# Second-order Brillouin–Wigner theory for two levels: limits and scaling

## 1. Premises and the closed equation

I take a time-independent Hermitian Hamiltonian on the space spanned by two orthonormal states $|1\rangle$ and $|2\rangle$,

$$H=\begin{pmatrix}H_{11}&v\\ v^*&H_{22}\end{pmatrix},\qquad v\neq0 .$$

I measure energies from $H_{11}$ and write $\varepsilon=E-H_{11}$ for the shift and $\delta=H_{22}-H_{11}$ for the detuning. I take $\delta\ge0$. This loses no case, because replacing $H$ by $-H$ reverses the sign of $\delta$ and of the eigenvalues and leaves the eigenvectors unchanged. The weight $Z$ of a normalised eigenvector $(c_1,c_2)$ is $|c_1|^2$, its probability on state 1.

The eigenvalue equations are $\varepsilon c_1=vc_2$ and $(\varepsilon-\delta)c_2=v^*c_1$. The secular determinant $\varepsilon(\varepsilon-\delta)-|v|^2$ equals $-|v|^2$ at $\varepsilon=\delta$, so no eigenvalue lies there and I may divide by $\varepsilon-\delta$. Eliminating $c_2$ gives

$$E=H_{11}+\frac{|v|^2}{E-H_{22}},\qquad\text{or}\qquad \varepsilon=\Sigma(\varepsilon)\equiv\frac{|v|^2}{\varepsilon-\delta}.\tag{1}$$

Multiplying by $\varepsilon-\delta$ returns the secular equation. Equation (1) is therefore exact: its two solutions are the eigenvalues at any strength of the coupling.

To identify (1) with second-order Brillouin–Wigner theory, I put the diagonal of $H$ into the unperturbed Hamiltonian and call the remainder $V$. With $R=|2\rangle\langle2|/(E-H_{22})$, the Brillouin–Wigner series for state 1 is

$$E=H_{11}+\sum_{k\ge1}\langle1|V(RV)^k|1\rangle .$$

The term $k=1$ is $\Sigma$. Each later term contains $RVR$, which is proportional to $\langle2|V|2\rangle=0$, so the series stops at second order.

The termination depends on this division of $H$. If I move a part $u$ of $H_{22}$ into $V$, leaving $H_{22}^0=H_{22}-u$, the $k$th term becomes $|v|^2u^{k-1}/(E-H_{22}^0)^k$. This geometric series converges for $|u|<|E-H_{22}^0|$, and its sum is again $\Sigma$.

The same elimination gives the resolvent element, with the complex energy $z$ also measured from $H_{11}$:

$$G_{11}(z)=\frac{1}{z-\Sigma(z)} .$$

Its residue at a root is $1/(1-\Sigma')$. Since $-\Sigma'=|v|^2/(\varepsilon-\delta)^2=|c_2/c_1|^2$ there, the residue is the weight:

$$Z=\frac{1}{1-\Sigma'(\varepsilon)},\qquad \Sigma'(\varepsilon)=-\frac{1-Z}{Z}.\tag{2}$$

## 2. Dimensional analysis

The matrix holds four real parameters. A common shift of the diagonal moves both eigenvalues equally, and the phase of $v$ can be absorbed into $|2\rangle$. The two energies $\delta$ and $|v|$ remain, and they form one independent dimensionless ratio, which I choose as

$$y=\frac{2|v|}{\delta}.$$

For $\delta>0$, each energy difference is thus $\delta$ times a function of $y$, and each weight is a function of $y$ alone.

I label the lower root $a$ and the upper root $b$. Solving the quadratic gives

$$\varepsilon_{a,b}=\frac{\delta\mp\Omega}{2},\qquad \Omega=\sqrt{\delta^2+4|v|^2}=\delta\sqrt{1+y^2},\tag{3}$$

where $\Omega$ is the gap. The roots obey $\varepsilon_a+\varepsilon_b=\delta$ and $\varepsilon_a\varepsilon_b=-|v|^2$. Inserting these relations in (2) gives

$$Z_a=\frac{\varepsilon_b}{\Omega}=\frac12\left(1+\frac{1}{\sqrt{1+y^2}}\right),\qquad Z_b=1-Z_a .\tag{4}$$

For $\delta>0$ the lower root has more than half its weight on state 1, and the upper root has less than half.

The local scaling exponents of the gap follow from (3):

$$\frac{\partial\ln\Omega}{\partial\ln\delta}=\frac{1}{1+y^2},\qquad \frac{\partial\ln\Omega}{\partial\ln|v|}=\frac{y^2}{1+y^2}.\tag{5}$$

They add up to one, as Euler's theorem requires for a function homogeneous of degree one. As $y$ grows, control of the gap passes from the detuning to the coupling.

## 3. The two regimes and their crossover

### Weak coupling or large detuning

For $y<1$ I expand the square root in (3) by the binomial theorem:

$$\varepsilon_a=-\frac{\delta}{2}\sum_{k\ge1}\binom{1/2}{k}y^{2k}=-\frac{|v|^2}{\delta}+\frac{|v|^4}{\delta^3}-\frac{2|v|^6}{\delta^5}+\dots\tag{6}$$

This power series in the coupling is the Rayleigh–Schrödinger series. Its first term is $\Sigma(0)$, and its leading correction has relative size $y^2/4$. The higher orders come from the presence of $\varepsilon$ in the denominator of (1). The weight behaves as

$$Z_a=1-\frac{y^2}{4}+\frac{3y^4}{16}+O(y^6).$$

The function $\sqrt{1+y^2}$ has branch points at $y=\pm i$, where the analytically continued roots coincide. The radius of convergence of (6) is therefore 1, and the series diverges for $2|v|>\delta$, although (1) still holds there.

### Strong coupling or small detuning

For $y>1$ I write $\Omega=2|v|\sqrt{1+y^{-2}}$ and expand in $1/y$:

$$\varepsilon_a=-|v|\left[1-\frac1y+\frac{1}{2y^2}+O(y^{-4})\right],\qquad Z_a=\frac12+\frac{1}{2y}-\frac{1}{4y^3}+O(y^{-5}).$$

The term in $1/y$ in the shift is $\delta/2$, which places the pair about the mean of the diagonal elements. It cancels in the gap, whose leading correction to $2|v|$ is $\delta^2/(4|v|)$. A small detuning thus changes the weights at first order and the gap at second order.

At $\delta=0$, equation (1) reads $\varepsilon^2=|v|^2$. The roots are $\pm|v|$, the splitting is $2|v|$, and both weights are $1/2$.

The first term of (6) diverges as $\delta\to0$, whereas (1) stays finite. The denominator of (1) at the lower root has magnitude $|\varepsilon_a-\delta|=\varepsilon_b$, and by (3) this is at least as large as both $\delta$ and $|v|$. Hence

$$|\varepsilon_a|=\frac{|v|^2}{\varepsilon_b}\le\min\left(\frac{|v|^2}{\delta},\,|v|\right).\tag{7}$$

The leading forms of the two regimes are both upper bounds on the magnitude of the shift.

### The crossover

At $y=1$ the two exponents in (5) are equal, the limiting gaps $\delta$ and $2|v|$ meet, and both expansions reach their radius of convergence. I take this point as the crossover. There $\Omega=\sqrt2\,\delta$ and the lower root has weight 0.854. The two bounds in (7) meet at $y=2$, where the shift is $(\sqrt5-1)/2$ of either bound.

I compare the exact shift $|\varepsilon_a|$ with its two bounds in (7), $|v|^2/\delta$ and $|v|$, all in units of $\delta$ and plotted against $y$ on logarithmic axes. The exact curve stays below both lines, and its slope falls from 2 at weak coupling to 1 at strong coupling. Its relative distance from the smaller bound is greatest at $y=2$, and it approaches $|v|$ only slowly, because the correction on that side is of first order in $1/y$.

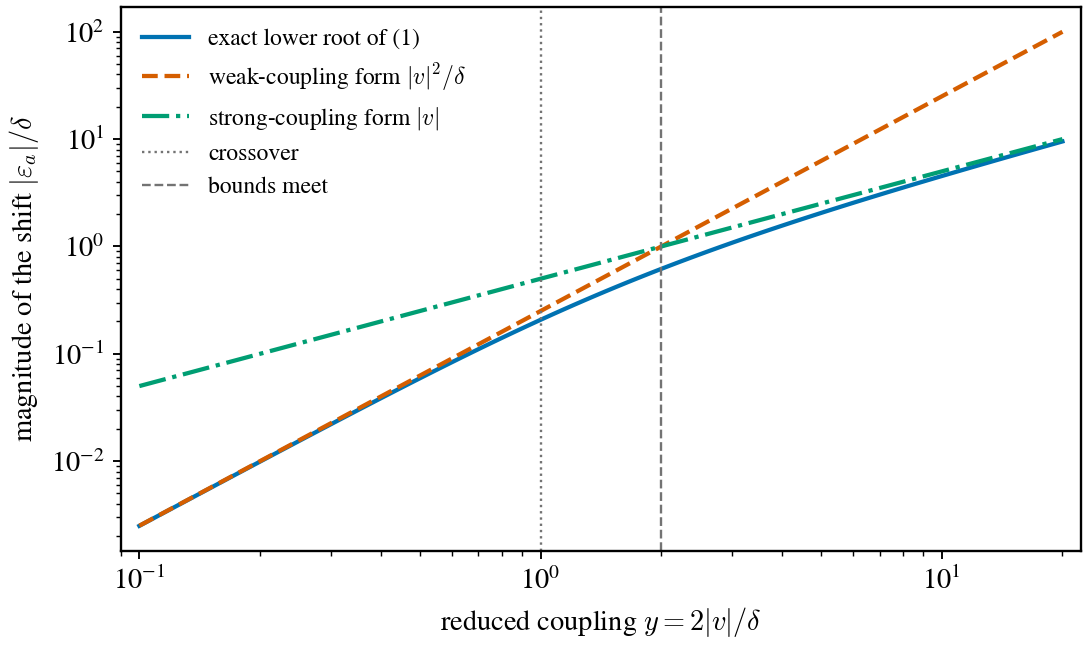

To find the error of the truncated expansions, I keep two terms of the gap on each side:

$$\Omega_{\rm w}=\delta\left(1+\frac{y^2}{2}\right),\qquad \Omega_{\rm s}=2|v|\left(1+\frac{1}{2y^2}\right).$$

Squaring gives

$$\left(\frac{\Omega_{\rm w}}{\Omega}\right)^2=1+\frac{y^4}{4(1+y^2)},$$

and $(\Omega_{\rm s}/\Omega)^2$ is the same expression with $y$ replaced by $1/y$. Both forms overestimate the gap. The error of the first rises with $y$, that of the second falls, and they are equal at $y=1$. If I switch forms there, the largest relative error is $3/(2\sqrt2)-1$, or 6.07 percent.

The limits $v\to0$ and $\delta\to0$ do not commute for the weight. Taking $v\to0$ first gives $Z_a=1$, and taking $\delta\to0$ first gives $Z_a=1/2$. Each value in between is reached by approaching the origin at some fixed $y$. The gap tends to zero along all these paths.

## 4. Solving by iteration

### Which root attracts

I define the plain iteration by $\varepsilon_{n+1}=\Sigma(\varepsilon_n)$. It acts on the real line completed by a point at infinity, so that $\delta$ maps to $\infty$ and $\infty$ maps to $0$. By (2), a small error near a root is multiplied at each step by $-(1-Z)/Z$. The magnitude of this factor is below one if and only if $Z>1/2$.

To extend this local statement to arbitrary starting values, I subtract the fixed-point equation of either root from the map:

$$\Sigma(\varepsilon)-\varepsilon_{a,b}=-\varepsilon_{a,b}\,\frac{\varepsilon-\varepsilon_{a,b}}{\varepsilon-\delta}.$$

Dividing the relation for $a$ by that for $b$ removes the denominator. In the variable $w=(\varepsilon-\varepsilon_a)/(\varepsilon-\varepsilon_b)$ the iteration is linear:

$$w_{n+1}=-q\,w_n,\qquad q=-\frac{\varepsilon_a}{\varepsilon_b}=\frac{\Omega-\delta}{\Omega+\delta}=\frac{Z_b}{Z_a}.\tag{8}$$

Root $a$ is at $w=0$ and root $b$ is at $w=\infty$. For $\delta>0$ I have $q<1$, so every start other than $\varepsilon_b$ itself converges to $\varepsilon_a$. The root with weight above one half on state 1 is the only attracting one. The other eigenvalue then follows from the trace, $\varepsilon_b=\delta-\varepsilon_a$.

At $\delta=0$ I have $q=1$, and $w$ changes sign at each step. Any start that is not already a root falls on a cycle of period two, $\varepsilon\to|v|^2/\varepsilon\to\varepsilon$. At degeneracy the equation has finite roots, but the plain iteration does not approach them.

### The iterates in closed form

For $\delta>0$ I start from the unperturbed level, $\varepsilon_0=0$. Then $w_0=-q$ and $w_n=(-q)^{n+1}$. Solving the definition of $w$ for $\varepsilon$ gives

$$\varepsilon_n=\varepsilon_a\,\frac{1-(-q)^n}{1-(-q)^{n+1}},\qquad \frac{\varepsilon_n}{\varepsilon_a}-1=-\frac{(-q)^n(1+q)}{1-(-q)^{n+1}}.\tag{9}$$

Since $\varepsilon_a$ is negative, odd iterates lie below it and even iterates lie above it. Any two successive iterates bracket the eigenvalue. The first iterate is the second-order Rayleigh–Schrödinger shift $-|v|^2/\delta$, and its relative error is

$$\frac{\varepsilon_1}{\varepsilon_a}-1=\frac{q}{1-q}=\frac{\sqrt{1+y^2}-1}{2}.\tag{10}$$

For small $y$, $q=y^2/4+O(y^4)$, so the $n$th iterate reproduces the series (6) through order $y^{2n}$. For $y>1$ the iterates still converge, because $q<1$ at any finite $y$.

### The number of steps

I define $N$ as the number of steps, before rounding up, that reduces $|w|$ by a factor $\eta<1$. From (8), $\ln(1/q)=2\,\mathrm{arsinh}(1/y)$, so

$$N=\frac{\ln(1/\eta)}{2\,\mathrm{arsinh}(1/y)}.\tag{11}$$

The dependence on the tolerance is logarithmic at every $y$. Expanding the inverse hyperbolic sine for large and for small argument gives

$$N=\frac{\ln(1/\eta)}{2\ln(2/y)+y^2/2+O(y^4)}\qquad(y\ll1),$$

$$N=\frac y2\ln\frac1\eta\left[1+\frac{1}{6y^2}+O(y^{-4})\right]\qquad(y\gg1).$$

Near degeneracy the count grows as $|v|/\delta$. At the crossover, $q=3-2\sqrt2$, which is 0.172.

### Newton's method on the same equation

To separate the properties of (1) from those of the plain iteration, I apply Newton's method to $\varepsilon-\Sigma(\varepsilon)=0$. One step gives

$$\tilde\varepsilon=\varepsilon-\frac{\varepsilon-\Sigma}{1-\Sigma'}=\frac{|v|^2(2\varepsilon-\delta)}{(\varepsilon-\delta)^2+|v|^2}.$$

Subtracting either root leaves $-\varepsilon_{a,b}(\varepsilon-\varepsilon_{a,b})^2$ over the same denominator, so $\tilde w=-qw^2$. Starts with $|w|<1/q$ converge to root $a$, and starts with $|w|>1/q$ converge to root $b$. At $\delta=0$ this means that negative starts reach $-|v|$ and positive starts reach $+|v|$. The restriction to weights above one half thus belongs to the plain iteration.

For $\delta>0$ and $\varepsilon_0=0$, $n$ Newton steps give $w=-q^{2^{n+1}-1}$, the result of $2^{n+1}-2$ plain steps. The count (11) is replaced by $\log_2(N+2)-1$, which grows logarithmically with $y$.

## 5. A model of the NH₃ inversion doublet in a field

### Hamiltonian and scales

I model the doublet by two states of opposite parity, $|+\rangle$ at energy $-\Delta/2$ and $|-\rangle$ at $+\Delta/2$, and I include no other states. A uniform static field $F>0$ adds $-F\hat d$, where $\hat d$ is the dipole component along the field. Because $\hat d$ is odd under parity, its diagonal elements vanish. I choose the phases so that $\mu=\langle+|\hat d|-\rangle$ is real and positive. This matrix element includes any orientational factor of the rotational state and is taken to be independent of $F$.

I assume a zero-field splitting $\Delta$ of 0.1 meV and a matrix element $\mu$ of 1.5 D. All the numbers below belong to this model with these assumed parameters.

The three parameters enter through the two energies $\Delta$ and $\mu F$. They define one field scale and one reduced field:

$$F_c=\frac{\Delta}{2\mu},\qquad f=\frac{F}{F_c}.$$

The model has a zero-field frequency $\Delta/h$ of 24.2 GHz and a crossover field $F_c$ of 16.0 kV/cm.

### Two bases with reciprocal couplings

I use the parity basis $|\pm\rangle$ and the oriented basis $(|+\rangle\pm|-\rangle)/\sqrt2$, whose members have dipoles $\pm\mu$. In these bases

$$H_{\rm par}=\begin{pmatrix}-\Delta/2&-\mu F\\-\mu F&\Delta/2\end{pmatrix},\qquad H_{\rm or}=\begin{pmatrix}-\mu F&-\Delta/2\\-\Delta/2&\mu F\end{pmatrix}.$$

In the parity basis $\delta=\Delta$ and $|v|=\mu F$, so $y=f$. In the oriented basis $\delta=2\mu F$ and $|v|=\Delta/2$, so $y=1/f$. The change of basis exchanges weak and strong coupling. Zero field is the degenerate limit of the oriented basis, and the splitting $2|v|$ found there is the inversion splitting $\Delta$.

Equation (3) gives the same levels in both bases:

$$E_{a,b}=\mp\frac{\Delta}{2}\sqrt{1+f^2}.$$

By (4), the weights of the lower level on the first state of each basis are

$$Z_{\rm par}=\frac12\left(1+\frac{1}{\sqrt{1+f^2}}\right),\qquad Z_{\rm or}=\frac12\left(1+\frac{f}{\sqrt{1+f^2}}\right).$$

The Hellmann–Feynman theorem gives the mean dipole of that level,

$$p=-\frac{\partial E_a}{\partial F}=\frac{\mu f}{\sqrt{1+f^2}}=\mu\,(2Z_{\rm or}-1).$$

### Small and large fields

Small $F$, small $\mu$ and large $\Delta$ are the same regime, $f\ll1$, in which

$$E_a=-\frac\Delta2-\frac{\mu^2F^2}{\Delta}+\frac{\mu^4F^4}{\Delta^3}+\dots,\qquad p=\mu f\left(1-\frac{f^2}{2}+\dots\right).$$

The Stark shift is quadratic. The polarisability of the lower level is $2\mu^2/\Delta=\mu/F_c$, or 0.0937 D per kV/cm.

Large $F$, large $\mu$ and small $\Delta$ give $f\gg1$, in which

$$E_a=-\mu F-\frac{\Delta^2}{8\mu F}+\dots,\qquad p=\mu\left(1-\frac{1}{2f^2}+\dots\right).$$

The level becomes linear in the field, with a slope of magnitude $\mu/h$, or 0.755 GHz per kV/cm. Halving $\Delta$ doubles the polarisability and halves the crossover field, while the saturated dipole stays at $\mu$. The non-commuting limits of Section 3 appear here in the dipole: $p\to0$ if $F\to0$ at fixed $\Delta$, and $p\to\mu$ if $\Delta\to0$ at fixed $F$.

I measure the width of the crossover with a relative tolerance $\tau$. By (10), the quadratic term gives the Stark shift $E_a+\Delta/2$ to within $\tau$ for

$$f\le2\sqrt{\tau(1+\tau)} .$$

The linear form $-\mu F$ differs from $E_a$ by the fraction $1-f/\sqrt{1+f^2}$, which is also the fractional deficit of $p$ from $\mu$. This fraction is at most $\tau$ for

$$f\ge\frac{1-\tau}{\sqrt{\tau(2-\tau)}} .$$

For a tolerance of 0.01, the quadratic regime ends at 3.22 kV/cm and the linear regime begins at 112 kV/cm. The ratio of these fields is 34.9. It is independent of $\Delta$ and $\mu$, and for small $\tau$ it grows as $1/(2\sqrt2\,\tau)$.

### Numbers across the crossover

I evaluate (11) for a reduction factor $\eta$ of 10⁻⁶, with $y=f$ for $N_{\rm par}$ and $y=1/f$ for $N_{\rm or}$.

| $F$ (kV/cm) | $f$ | $\Omega/h$ (GHz) | $Z_{\rm par}$ | $Z_{\rm or}$ | $N_{\rm par}$ | $N_{\rm or}$ |
|---|---|---|---|---|---|---|
| 1 | 0.0625 | 24.23 | 0.999 | 0.531 | 2.0 | 110.7 |
| 5 | 0.312 | 25.33 | 0.977 | 0.649 | 3.7 | 22.5 |
| 16.0 | 1 | 34.20 | 0.854 | 0.854 | 7.8 | 7.8 |
| 50 | 3.12 | 79.29 | 0.652 | 0.976 | 21.9 | 3.7 |
| 200 | 12.5 | 303.01 | 0.540 | 0.998 | 86.4 | 2.1 |

Since $q=(1-Z_a)/Z_a$, the basis with the larger weight needs fewer steps. Using the parity basis below $F_c$ and the oriented basis above it keeps $y\le1$. With this choice $q\le3-2\sqrt2$ at every field, and $N$ does not exceed 7.8.

To compare the iteration with the power series outside its radius of convergence, I stay in the parity basis at 50 kV/cm. There $y$ is 3.12 and $q$ is 0.533. The shift $\varepsilon_a/h$ from (3) is −27.55 GHz.

| $n$ | Iterate $\varepsilon_n/h$ (GHz) | First $n$ terms of (6), divided by $h$ (GHz) |
|---|---|---|
| 1 | −58.95 | −58.95 |
| 2 | −17.15 | 84.78 |
| 3 | −34.49 | −616.1 |
| 4 | −24.30 | 3656 |
| 10 | −27.48 | 7.789 × 10⁸ |

The two columns agree at $n=1$. After that the partial sums grow in magnitude, while the iterates close in on the eigenvalue from alternate sides, as (9) requires.

At 200 kV/cm the parity basis is further into strong coupling, and the plain iteration needs 86.4 steps before rounding up. Newton's method in the same basis needs 5.5, and the plain iteration in the oriented basis needs 2.1.